BLATT LATTICE-DILATION CORRECTION: THE SCREENED CHARGE OF Mg IN Al

1. Problem and data

Mg substitutes for Al at atomic fraction c. Two data sets are given. Both are made for this exercise and rounded as data are.

Set A, cubic lattice parameter of the solid solution at room temperature:

c (at.%) | a (Å)
0 | 4.0496
1 | 4.0539
2 | 4.0586
3 | 4.0626
4 | 4.0672

Standard error of each a: 0.0003 Å. Compositions are taken as free of error.

Set B, phase shifts at the Fermi level from a calculation in which the host ions around one Mg have relaxed:

l | η_l (rad)
0 | -0.641
1 | -0.415
2 | -0.121
3 | -0.022

Standard error of each η_l: 0.005 rad. Shifts of higher l are set to zero. All errors are independent and include rounding.

Wanted:
(a) the misfit β = (1/a)(da/dc) at c → 0;
(b) the valence difference ΔZ = Z_solute − Z_host;
(c) the elastic factor γ that links the measured expansion to the local one;
(d) the standard errors of all three.

2. Model and conventions

- The host is a free-electron metal. Its ions form a smeared positive background of Z_host charges e per atomic volume Ω. Assumed: Z_host = 3.
- Z_solute is an integer.
- The solute potential is static, spherical, spin-independent and fully screened.
- η_l > 0 for attraction. Each η_l grows continuously from zero as the perturbation is switched on.
- The elastic medium is isotropic and linear, with bulk modulus κ > 0 and shear modulus G > 0.
- Solutes are dilute. Each contributes the same volume change, wherever it sits.

Under these electronic premises the Friedel sum rule gives the number of screening electrons:

F = (2/π) Σ_l (2l+1) η_l.

The factor 2 counts spin. F equals the extra positive charge, in units of e, that the perturbation places in the host. The remaining task is to find that charge.

3. Charge carried away by the displaced ions

Outside the solute core, equilibrium in an infinite medium gives the radial displacement

u = A/r².

The volume of matter pushed outward through a sphere of radius r is, to first order in A,

δV = 4πr² u = 4πA.

It doesn't depend on r. With it go δV/Ω host ions.

Check by density: the background changes by −(Z_host/Ω) div u. For any smooth core field that joins on to A/r², Gauss's theorem gives the integral −Z_host·4πA/Ω. Outside the core div u = 0, so the missing charge sits at the solute.

Replacing the central ion adds ΔZ. Together:

F = ΔZ − Z_host δ, with δ = δV/Ω. (1)

An oversized solute (δ > 0) thins out the positive background and makes the screened charge more negative.

4. From the local to the measured expansion

A real body has a free surface. Take a sphere of radius R with the solute at its centre. The radial stress is

σ = (κ + 4G/3) du/dr + 2(κ − 2G/3) u/r.

- The field A/r² gives σ = −4GA/r³.
- A uniform image field Br gives σ = 3κB.
- Zero traction at r = R requires B = 4GA/(3κR³).

The volume change of the whole body follows from the surface displacement:

ΔV = 4πR² (A/R² + BR) = 4πA (1 + 4G/(3κ)) = γ δV.

In terms of Poisson's ratio ν = (3κ − 2G)/(2(3κ + G)):

γ = 1 + 4G/(3κ) = 3(1 − ν)/(1 + ν). (2)

Since G > 0 and κ > 0, γ > 1.

Does the image field belong in (1)? Through a sphere of fixed r it moves the volume 4πBr³ = (γ − 1) δV (r/R)³, which vanishes as R → ∞. With many solutes the mean image dilatation is (γ − 1) c δ, which vanishes as c → 0. So (1) takes δV and not ΔV.

Substitution leaves the number of lattice sites fixed, and the volume per site scales as a³. Hence

ΔV/Ω = 3β, δ = 3β/γ. (3)

Insert (3) in (1):

ΔZ_eff = F = ΔZ − 3 Z_host β/γ. (4)

This is the Blatt-corrected sum rule.

5. Inversion, step one: the misfit

Fit a = a₀ + mc by least squares. With means c̄, ā and S = Σ(c_i − c̄)²:

m = Σ(c_i − c̄) a_i / S, a₀ = ā − m c̄, β = m/a₀.

Result: m = 0.439 Å per unit atomic fraction, a₀ = 4.0496 Å, β = 0.1084.

Error of β. Differentiate β = m/a₀, with da₀ = dā − c̄ dm:

dβ = [(1 + βc̄) dm − β dā]/a₀.

The errors of m and ā are uncorrelated because Σ(c_i − c̄) = 0. Their variances are s_a²/S and s_a²/N, with N the number of readings. Therefore

s_β = (s_a/a₀) √[(1 + βc̄)²/S + β²/N] = 0.0023.

6. Step two: the screened charge

Set B gives F = −1.68.

The errors of the η_l enter with weights 2l+1:

s_F = (2/π) s_η √[Σ_l (2l+1)²] = 0.029.

For l = 0 to L the sum of squared weights is (L+1)(2L+1)(2L+3)/3. In set B the shift η₃ supplies 58 percent of the variance of F, although it is the smallest shift of the set. At equal absolute errors, high l governs the precision.

7. Step three: the valence difference without elastic data

By (4), ΔZ = F + 3 Z_host β/γ. Here β > 0 and γ > 1, so

F < ΔZ < F + 3 Z_host β.

- Lower end: -1.68, standard error 0.03.
- Upper end: -0.71, standard error 0.04.

The interval holds one integer:

ΔZ = −1, Z_solute = 2.

Each end lies more than five of its standard errors from the nearest integer, so the choice is stable against the stated errors.

The ends are also the results of two wrong rules. The lower end ignores the displaced ions. The upper end counts the full ΔV, image expansion included. Neither gives an integer within its error.

Step three, the bracketing of ΔZ without elastic data, is plotted as ΔZ from (4) against γ, with F and β fixed at their values from the data and Z_host = 3. The curve starts at the upper end for γ = 1 and falls towards the lower end F as γ grows. The only integer it crosses is −1.

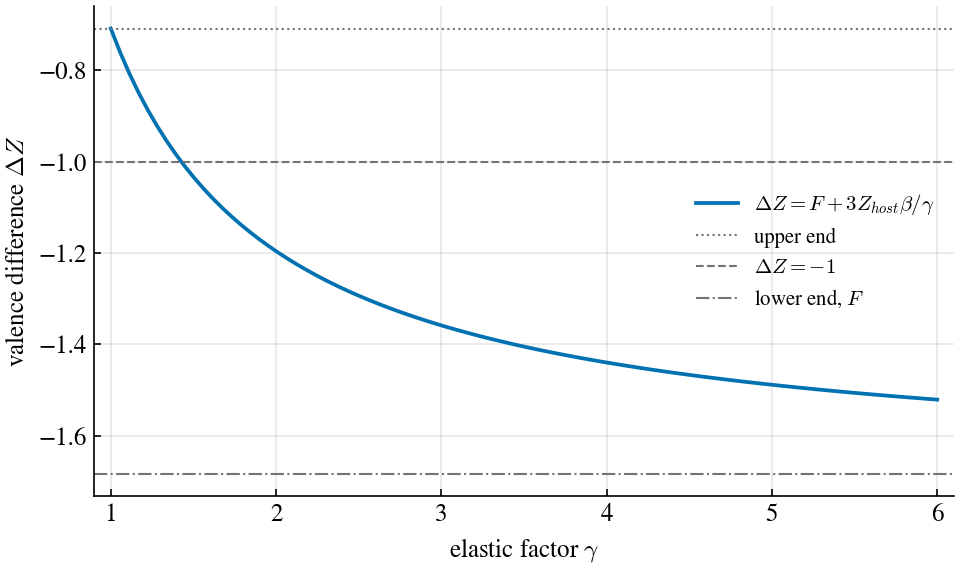

8. Step four: the elastic factor from the data

Hold ΔZ = −1 and solve (4) for γ:

γ = 3 Z_host β/(ΔZ − F) = 1.43.

Logarithmic differentiation gives

dγ/γ = dβ/β + dF/(ΔZ − F).

Sets A and B are independent, so

s_γ = γ √[(s_β/β)² + (s_F/(ΔZ − F))²] = 0.07.

The relative contributions are 2.2 percent from β and 4.3 percent from F. The second is the larger. Its denominator is the displaced-ion charge alone, which is smaller in magnitude than F, so the relative error of F is magnified.

Inverting (2):

ν = (3 − γ)/(3 + γ) = 0.36, s_ν = 6 s_γ/(3 + γ)² = 0.02.

9. Cross-check with elastic constants

Blaschke lists for fcc Al at room temperature C11 = 106.75 GPa, C12 = 60.41 GPa and C44 = 28.34 GPa. Replace the cubic crystal by an isotropic medium with the Voigt moduli:

κ = (C11 + 2C12)/3 = 75.9 GPa,
G = (C11 − C12 + 3C44)/5 = 26.3 GPa.

Then ν = 0.345 and, written γ_el to mark its source,

γ_el = 1 + 4(C11 − C12 + 3C44)/(5(C11 + 2C12)) = 1.46.

The two values of γ differ by less than the s_γ of section 8.

Now run (4) forward with γ_el and leave ΔZ free, without demanding an integer:

δ = 3β/γ_el = 0.222,
ΔZ = F + Z_host δ = -1.02.

Error of γ_el. Let Q = C11 + 2C12 and w = 4/(5Q). The derivatives are

∂γ_el/∂C11 = 3w(C12 − C44)/Q,
∂γ_el/∂C12 = −3w(C11 + 2C44)/Q,
∂γ_el/∂C44 = 3w.

Assume an independent standard error of 1 percent in each constant. The quadratic sum of derivative times error gives s(γ_el) = 0.0057.

Error of ΔZ. From ΔZ = F + 3 Z_host β/γ_el:

s_ΔZ² = s_F² + (3 Z_host s_β/γ_el)² + (3 Z_host β s(γ_el)/γ_el²)².

Source | contribution to s_ΔZ
phase shifts | 0.029
lattice parameters | 0.014
elastic constants | 0.0026
total | 0.033

The phase shifts supply 80 percent of the variance. The free value of ΔZ agrees with −1 within one standard error, while 0 and −2 lie more than twenty standard errors away.

10. Answers

β = 0.1084 ± 0.0023
ΔZ = −1, hence Z_solute = 2
γ = 1.43 ± 0.07
ΔZ_eff = -1.68 ± 0.03

The screened charge exceeds the bare valence difference in magnitude. The excess is the charge of the host ions that the oversized Mg has pushed outward.

These values hold under the premises of section 2: a free-electron host with the assumed Z_host, isotropic linear elasticity, and the dilute limit.